Photon budget and range scaling for a Lambertian target

1. Setting, conventions and claim

A pulsed laser lights a flat target at distance d. A lens of radius a and area A = πa² images the target on a pixel array. Consider the pixel on the optical axis. Its footprint is the patch of target imaged on it.

Geometry. Laser and lens sit at the same place. The target is perpendicular to the axis and fills the pixel's field of view. That field is a fixed small solid angle Ω, so the footprint has area S = Ωd². All its points lie within a distance s of the axis. Far field means a + s ≪ d. Light that enters the lens from the footprint goes to this pixel; light from elsewhere does not.

Energy. E_p is the energy of one pulse that arrives on this one footprint, after any loss on the way out. The photon energy is hν. The target is Lambertian and returns a fraction ρ of the incident energy at the same frequency. T is the transmission of the return path: air, filter and lens. η is the probability that a photon reaching the pixel gives a count.

Ambient light. A steady irradiance I falls on the target within the band of the receiver's filter. The band is narrow, so the same hν, ρ, T and η apply to signal and ambient light.

Time. With the refractive index of air set to 1, the echo is centred at t₀ = 2d/c. Signal counts are spread about t₀ with the Gaussian density

g(u) = exp(−u²/(2σ²))/(σ√(2π)),  u = t − t₀.  (1)

The width σ combines pulse length and detector jitter. It is known and independent of d. Counts from M identical, independent pulses are pooled, each timed from its own pulse. The recording gate holds one echo and is so wide that integrals over u run over the whole line. The counter is linear, with no dead time, afterpulses or dark counts. A prime means a derivative with respect to u.

Error. Let σ_t be the standard deviation of the estimate of t₀. The range error is

σ_d = cσ_t/2.  (2)

Claim. In the far field the mean number of signal counts per pulse is

N = ηTρE_pA/(πd²hν) = K/d²,  K = ηTρE_pA/(πhν).  (3)

At fixed E_p, T and M, the range error grows as d when signal shot noise dominates and as d² when ambient shot noise dominates.

2. Route A: radiometry and a matched filter

Method: follow energy through the optics, then propagate the count noise through one specified estimator.

Radiance of the target

Radiance L is power per unit projected area and unit solid angle. A surface element dS sends the power L cosθ dS dω into the solid angle dω at an angle θ from its normal. Lambertian means that L is independent of direction. With azimuth φ, dω = sinθ dθ dφ, and the power leaving unit area into the hemisphere is

L × 2π × ∫ cosθ sinθ dθ = πL,  θ from 0 to π/2.  (4)

Energy balance sets this equal to ρ times the irradiance. Take the pulse as uniform over the footprint. Its radiance, integrated over time, is then

L_p = ρE_p/(πS).  (5)

The ambient radiance is ρI/π.

Étendue from footprint to lens

Take a target element dS and a lens element dA with sideways separation q. Their distance is R = √(d² + q²). Both normals make the angle θ with the joining line, and cosθ = d/R. Seen from dS, the lens element subtends dω = cosθ dA/R². The collected energy is therefore L_pG, with the étendue

G = ∫∫ cos²θ dS dA/R² = ∫∫ d² dS dA/(d² + q²)².  (6)

Now 0 ≤ q ≤ a + s, and 1 − 2y ≤ 1/(1 + y)² ≤ 1 for y ≥ 0. Put y = q²/d² and integrate:

1 − 2(a + s)²/d² ≤ Gd²/(SA) ≤ 1.  (7)

In the far field G = SA/d² = AΩ, with a relative error of at most 2(a + s)²/d².

Signal and ambient counts

Multiply the collected energy by T, divide by hν and multiply by η:

N = (ηT/hν) × ρE_p/(πS) × SA/d² = ηTρE_pA/(πd²hν).  (8)

The footprint area cancels. This is (3).

The same steps with the ambient radiance give the ambient count rate

b = (ηT/hν) × (ρI/π) × AΩ.  (9)

It contains no d. The étendue AΩ is the same at every distance, and so is the ambient radiance. The pulse radiance falls as 1/d², because a fixed energy is spread over a growing footprint.

Noise of a weighted sum of counts

The pooled counts have the mean density in time

Λ = M[Ng(u) + b].  (10)

Shot-noise premise: the numbers of counts in disjoint time bins are independent, and each has a variance equal to its mean. Take a weight function w and sum it over the count times t_i, giving Y = Σ w(t_i − t₀). A narrow bin of width Δ contributes wΛΔ to the mean of Y and w²ΛΔ to its variance. Adding the bins gives Campbell's theorem:

⟨Y⟩ = ∫ wΛ du,  Var Y = ∫ w²Λ du.  (11)

The estimator

The matched filter slides a copy of the pulse shape over the counts and forms C(τ) = Σ g(t_i − τ). The estimate of t₀ is the position τ of the peak of C at the echo. Setting dC/dτ = 0 gives

Y(τ) = Σ w(t_i − τ) = 0,  w(u) = u exp(−u²/(2σ²)).  (12)

Expand to first order about the true delay:

Y(τ) ≈ Y(t₀) − (τ − t₀)D,  D = Σ w′(t_i − t₀).

Replace D by its mean. By (11), ⟨D⟩ = MN ∫ w′g du + Mb ∫ w′ du. The last integral is zero, since w vanishes at both ends. Ambient light thus adds nothing to the mean slope.

The weight w is odd and Λ is even in u, so ⟨Y(t₀)⟩ = 0. The error τ − t₀ = Y(t₀)/⟨D⟩ has zero mean and the variance

V[w] = ∫ w²(Ng + b) du / [MN² (∫ w′g du)²].  (13)

The integrals follow from ∫ exp(−ku²) du = √(π/k) and ∫ u² exp(−ku²) du = √(π/k)/(2k), for k > 0. With w′ = (1 − u²/σ²) exp(−u²/(2σ²)),

∫ w′g du = 1/(2√2),  ∫ w²g du = σ²/(3√3),  ∫ w² du = (1/2)√π σ³.  (14)

Insert them in (13):

σ_t² = κσ²/(MN) + 4√π bσ³/(MN²),  κ = 8/(3√3) = 1.54.  (15)

The first term is the shot noise of the signal. The second is the shot noise of the ambient light.

Scaling with distance

Define the ambient parameter x and the crossover distance d_c by

x = 4√π bσ/N = (d/d_c)²,  d_c² = K/(4√π bσ) = E_p/(4√π σIΩ).  (16)

The last form uses (9). The factors η, T, ρ and A drop out of it, since they scale signal and ambient counts alike. By (2) and (15), the range error of route A is

σ_A = (cσ/2) √[(κ + x)/(MN)].  (17)

Put N = K/d². When signal shot noise dominates, x ≪ κ:

σ_A = (cσ/2) √[κ/(MK)] × d.  (18)

When ambient noise dominates, x ≫ κ:

σ_A = cσ √(√π bσ/M) × d²/K.  (19)

These are the two claimed laws. In the first, the noise of Y falls as √N while the slope falls as N. In the second, the noise is constant while the slope still falls as N.

Define the local exponent γ = ∂ ln σ_d/∂ ln d. From (17),

γ_A = (κ + 2x)/(κ + x).  (20)

It rises from 1 to 2 and equals 3/2 at x = κ.

Condition for the linearisation

Apply (11) to D. The integrals needed are ∫ w′²g du = 2/(3√3) and ∫ w′² du = (3/4)√π σ. They give

Var D/⟨D⟩² = (2κ + 3x/2)/(MN) ≤ 2σ_t²/σ².  (21)

So the single condition σ_t ≪ σ does two jobs. It keeps the displacement small on the scale over which w varies, and it keeps D close to its mean. In terms of counts it reads MN ≫ κ + x.

The ambient term alone makes σ_t equal to σ at d_m = (MKd_c²)^(1/4). Equation (19) is therefore derived for d_c ≪ d ≪ d_m.

3. Route B: photon probabilities and Fisher information

Method: follow single photons, build the probability distribution of the record, and find how much information it holds on the delay. No radiance and no filter enter.

Fate of one photon

A photon that arrives on the footprint is sent back with probability ρ. Describe its new direction by the two transverse components of its unit vector,

ξ = sinθ cosφ,  ζ = sinθ sinφ,

with θ measured from the target normal and φ the azimuth. The hemisphere of directions maps one to one on the unit disc ξ² + ζ² ≤ 1. The area element is

dξ dζ = sinθ cosθ dθ dφ = cosθ dω.

For a photon, Lambert's law says that the probability per unit solid angle is proportional to cosθ. The point (ξ, ζ) is then uniform on the unit disc. The probability of any set of directions is its area in the disc divided by π.

A photon from the centre of the footprint heads into the lens if tanθ ≤ a/d, that is, if ξ² + ζ² ≤ a²/(a² + d²). This set is a smaller disc. The ratio of areas is

P = a²/(a² + d²) → A/(πd²) in the far field.  (22)

Now let the photon start anywhere on the footprint. A lens point displaced sideways by (q₁, q₂) from the start has ξ = q₁/R and ζ = q₂/R, with R² = d² + q₁² + q₂². The Jacobian of this map is d²/R⁴, which becomes 1/d² in the far field. The lens thus covers the area A/d² of the unit disc from every starting point. The far-field P holds however the pulse is distributed over the footprint.

A count needs four events in succession: reflection, a direction into the lens, transmission and detection. Their conditional probabilities multiply:

p = ρPTη = ηTρA/(πd²).  (23)

Many photons

Let the number n of photons that one pulse puts on the footprint be Poisson distributed, with mean n₀ = E_p/hν. Let the photons act independently. For given n, the number k of counts is binomial. Sum over n ≥ k and put j = n − k:

Prob(k) = Σ_n [exp(−n₀) n₀ⁿ/n!] × [n!/(k!(n − k)!)] p^k (1 − p)^(n−k)
= exp(−n₀) [(n₀p)^k/k!] Σ_j [n₀(1 − p)]^j/j!
= exp(−n₀p) (n₀p)^k/k!.  (24)

The counts are Poisson distributed with mean

N = n₀p = ηTρE_pA/(πd²hν).  (25)

This is (3) again.

Let ambient photons reach the footprint as an independent Poisson stream of rate IS/hν. Each is counted with the same probability p, so their count rate is

b = pIΩd²/hν = ηTρIAΩ/(πhν).  (26)

The growth of the footprint as d² cancels the fall of p as 1/d².

Next sort the signal photons into narrow time bins of width Δ. A photon is counted in the bin at u with probability pg(u)Δ. The sum (24), with a multinomial in place of the binomial, factorises into one Poisson distribution per bin. Sums of independent Poisson numbers are Poisson. After ambient counts are added and M pulses pooled, bin j holds an independent Poisson number k_j with mean

μ_j = M[Ng(t_j − t₀) + b]Δ.

Information on the delay

The logarithm of the probability of the whole record is

ℓ = Σ_j (k_j ln μ_j − μ_j − ln k_j!).

Its derivative with respect to the delay is

∂ℓ/∂t₀ = Σ_j (k_j/μ_j − 1) ∂μ_j/∂t₀.

This has zero mean. Its variance is the Fisher information J. Since the bins are independent and Var k_j = μ_j, we have J = Σ_j (∂μ_j/∂t₀)²/μ_j. As Δ → 0,

J = MN² ∫ g′²/(Ng + b) du.  (27)

Treat N and b as unknown too, so that the brightness of the echo is not used as a measure of range. The elements of the Fisher matrix that couple t₀ to N and to b are proportional to the integrals of gg′/(Ng + b) and g′/(Ng + b). Both integrands are odd, so both elements vanish. Ignorance of N and b leaves the bound on t₀ unchanged.

The Cramér–Rao theorem then gives σ_t² ≥ 1/J for any unbiased estimator. For N > 0 and b > 0 the model is smooth and its parameters are identifiable, and the pulses are independent. The theorem on the asymptotic efficiency of maximum likelihood therefore applies: for large M that estimate becomes normally distributed about t₀ with variance 1/J. Route B takes σ_t² = 1/J.

Scaling with distance

Put z = u/σ, f(z) = exp(−z²/2)/√(2π) and β = bσ/N. Then g = f/σ and g′ = −zf/σ², and (27) becomes

J = MNF/σ²,  F = ∫ z²f²/(f + β) dz.  (28)

By (2), the range error of route B is

σ_B = (cσ/2)/√(MNF).  (29)

Distance enters through N = K/d² and β = bσd²/K.

Signal shot noise dominates as β → 0. The integrand of F rises monotonically to z²f, whose integral is 1. Hence F → 1 and

σ_B = (cσ/2) × d/√(MK).  (30)

Ambient noise dominates as β → ∞. The integrand of βF rises monotonically to z²f², whose integral is 1/(4√π). Hence F → 1/(4√π β) and

σ_B = cσ √(√π bσ/M) × d²/K.  (31)

These are the two claimed laws again. Between the limits, differentiate (29), using N ∝ 1/d² and β ∝ d²:

γ_B = 1 − (β/F) ∂F/∂β = 1 + (1/F) ∫ z²f²β/(f + β)² dz.  (32)

The last integrand is that of F multiplied by β/(f + β), which lies between 0 and 1. So 1 < γ_B < 2 for every β > 0.

4. How the two results are related

The routes give the same N and the same b. The ambient limits (19) and (31) coincide, prefactor included. The signal limits (18) and (30) differ by the constant factor √κ.

To see why, take b > 0 and note that (13) holds for any smooth odd weight that vanishes at infinity and gives a nonzero mean slope. Integration by parts gives ∫ w′g du = −∫ wg′ du. The Cauchy–Schwarz inequality gives

(∫ wg′ du)² ≤ ∫ w²(Ng + b) du × ∫ g′²/(Ng + b) du.

With (13) and (27) this says V[w] ≥ 1/J. Equality holds for w ∝ g′/(Ng + b).

In strong ambient light this best weight is proportional to g′, which is the weight (12) of the matched filter. As b → 0 it becomes proportional to g′/g, hence to u, and the estimate becomes the mean arrival time. The matched filter gives less weight than that to counts in the wings of the pulse, which raises the variance by the factor κ.

A bound from the other side follows by applying the same inequality to each term of (13) separately:

(∫ wg′ du)² ≤ ∫ w²g du × ∫ g′²/g du,  with ∫ g′²/g du = 1/σ²,
(∫ wg′ du)² ≤ ∫ w² du × ∫ g′² du,  with ∫ g′² du = 1/(4√π σ³).

So V[w] ≥ σ²(1 + x)/(MN) for every weight, the best one included. Here x = 4√π β. Together,

1 + x ≤ 1/F ≤ κ + x.  (33)

At every distance, therefore, 1 ≤ σ_A/σ_B ≤ √κ = 1.24.

5. Worked model: an InGaAs array viewing concrete

An InGaAs array on a silicon readout views a concrete wall at d = 200 m with light of wavelength 1550 nm. The photon energy is 0.800 eV. This is below the silicon band gap of 1.12 eV (compiled value, Wing 2021). The model assigns all detection to the InGaAs pixel and none to the readout.

The wall is modelled as a Lambertian surface. All the following parameters are assumed, and the results belong to the model:

reflectance ρ = 0.3
detection probability η = 0.2
return transmission T = 0.5
lens diameter 2a = 25 mm
square field of view of side 0.0005 rad, whose square is Ω
pulse energy on one footprint E_p = 1 nJ
timing width σ = 2 ns
ambient irradiance in the filter band I = 5 W/m²
number of pulses M = 10000

Budget. The footprint is a square of side 10 cm, and s is half its diagonal. By (7), the relative error of the far-field étendue is at most 3.5 × 10⁻⁷. One pulse puts n₀ = 7.80 × 10⁹ photons on the footprint. A reflected photon heads into the lens with probability P = 3.91 × 10⁻⁹. The overall probability of a count is p = 1.17 × 10⁻¹⁰. The signal is N = 0.914 counts per pulse.

Noise. The ambient rate is b = 4.57 × 10⁷ s⁻¹. This gives x = 0.709 and d_c = 238 m. The wall is nearer than d_c, and signal shot noise supplies 68 percent of the variance (15). The range errors are σ_A = 4.70 mm and σ_B = 4.44 mm.

Moving the wall, with all assumed parameters fixed, gives the following values from (3), (16), (17), (29), (20) and (32).

d (m) ; N ; x ; σ_A (mm) ; σ_B (mm) ; γ_A ; γ_B
50 ; 14.6 ; 0.0443 ; 0.986 ; 0.830 ; 1.03 ; 1.08
100 ; 3.66 ; 0.177 ; 2.05 ; 1.82 ; 1.10 ; 1.19
200 ; 0.914 ; 0.709 ; 4.70 ; 4.44 ; 1.32 ; 1.40
400 ; 0.229 ; 2.84 ; 13.1 ; 13.0 ; 1.65 ; 1.68
800 ; 0.0572 ; 11.3 ; 45.0 ; 44.9 ; 1.88 ; 1.89

Each doubling of d divides N by 4. The first doubling multiplies σ_A by 2.08 and the last by 3.43; the limiting factors are 2 and 4. In the last row the matched filter has σ_t/σ = 0.15. The upper scale for the d² law is d_m = 2.1 km.

The passage from the d law to the d² law is seen by plotting (17) and (29) against distance, with all assumed parameters fixed, beside the limits (30) and (31), which cross at d_c = 238 m. At short range σ_B approaches the signal limit, and σ_A lies above it by a factor that tends to √κ = 1.24. Beyond d_c the two errors merge and approach the common ambient limit, where the matched filter is the best weight.

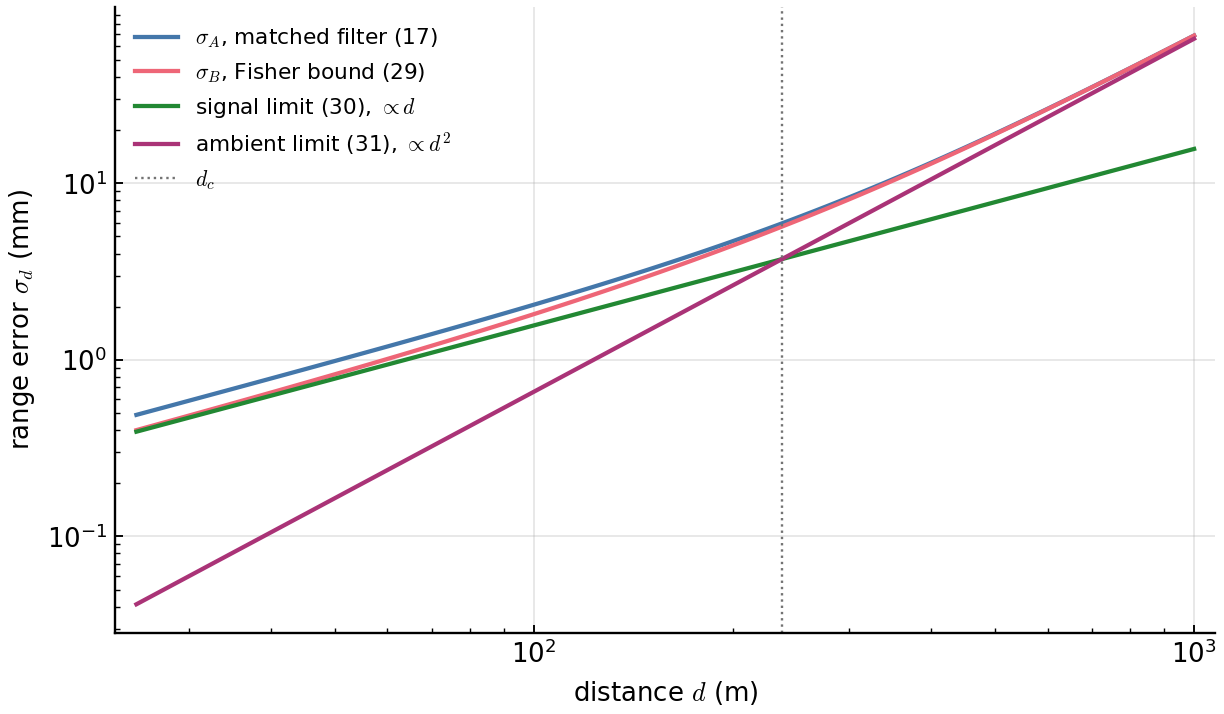

6. What each route assumes

Both routes

For the budget: a Lambertian target, perpendicular to the axis and filling the field of view; the far field; a footprint imaged wholly on its pixel; a linear counter.

For the scaling: E_p, T, ρ, η, A, Ω, I, M and σ independent of d; a known Gaussian timing density; one echo well inside the gate; independent, identical pulses; a steady background.

Route A

Light is an energy flux along rays, and Lambert's law is a statement about radiance. The footprint is taken as uniformly lit. The budget (8) uses no photon statistics.

The noise enters as a separate premise: independent bins with variance equal to the mean. The full distribution of the counts is not used.

The estimator is fixed in advance and needs σ but neither N nor b. The peak it selects must be the one at the echo, and σ_t ≪ σ must hold. The result is the error of this one procedure, to first order. By itself it does not exclude a better procedure.

Route B

Light is a set of independent photons, and interference between scattered paths is neglected, so probabilities add. Lambert's law is a probability distribution of directions. The illumination of the footprint need not be uniform.

The incident photon numbers are Poisson, and the Poisson law of the counts is then derived. The mean N = n₀p holds for any source. For a general source the law of total variance gives Var k = n₀p(1 − p) + p² Var n, so

Var k/N = 1 + p(Var n/n₀ − 1).  (34)

For a source of fixed photon number this ratio falls short of 1 by p, which is 1.17 × 10⁻¹⁰ in the model.

The information (27) needs the full distribution of the record, but no choice of estimator. The result is a lower bound for unbiased estimators. Maximum likelihood attains it in the limit of large M.

Consequences of changing a shared premise

Both routes give σ_d ∝ 1/√N in the signal limit and σ_d ∝ √b/N in the ambient limit, at fixed σ and M. Each case below follows from these two forms.

Meaning of fixed E_p. A laser that sends a fixed energy into the solid angle Ω through lossless air meets this premise. Its energy per unit area falls as 1/d² while the footprint grows as d².

Small target. A target of fixed area smaller than a uniformly lit footprint intercepts a share of the pulse proportional to 1/d². Then N ∝ 1/d⁴. With b held constant, the two laws become d² and d⁴.

Extinction. Let the air attenuate with coefficient α and add no light of its own. At fixed emitted energy, E_p and T each carry a factor exp(−αd). At fixed I this gives N ∝ exp(−2αd)/d² and b ∝ exp(−αd). The two laws become d exp(αd) and d² exp(3αd/2).

Tilt. Let the target normal make a fixed angle θ₀ with the axis, the depth of the footprint staying small against d. The étendue is still AΩ, but S = Ωd²/cosθ₀. By (5), N gains the factor cosθ₀ at fixed E_p. The exponents 1 and 2 persist provided σ remains independent of d.

Dark counts. A constant Poisson dark rate adds to b. The exponents are unchanged, and the crossover moves inward to the distance given by d_c² = K/(4√π bσ) with the total rate b.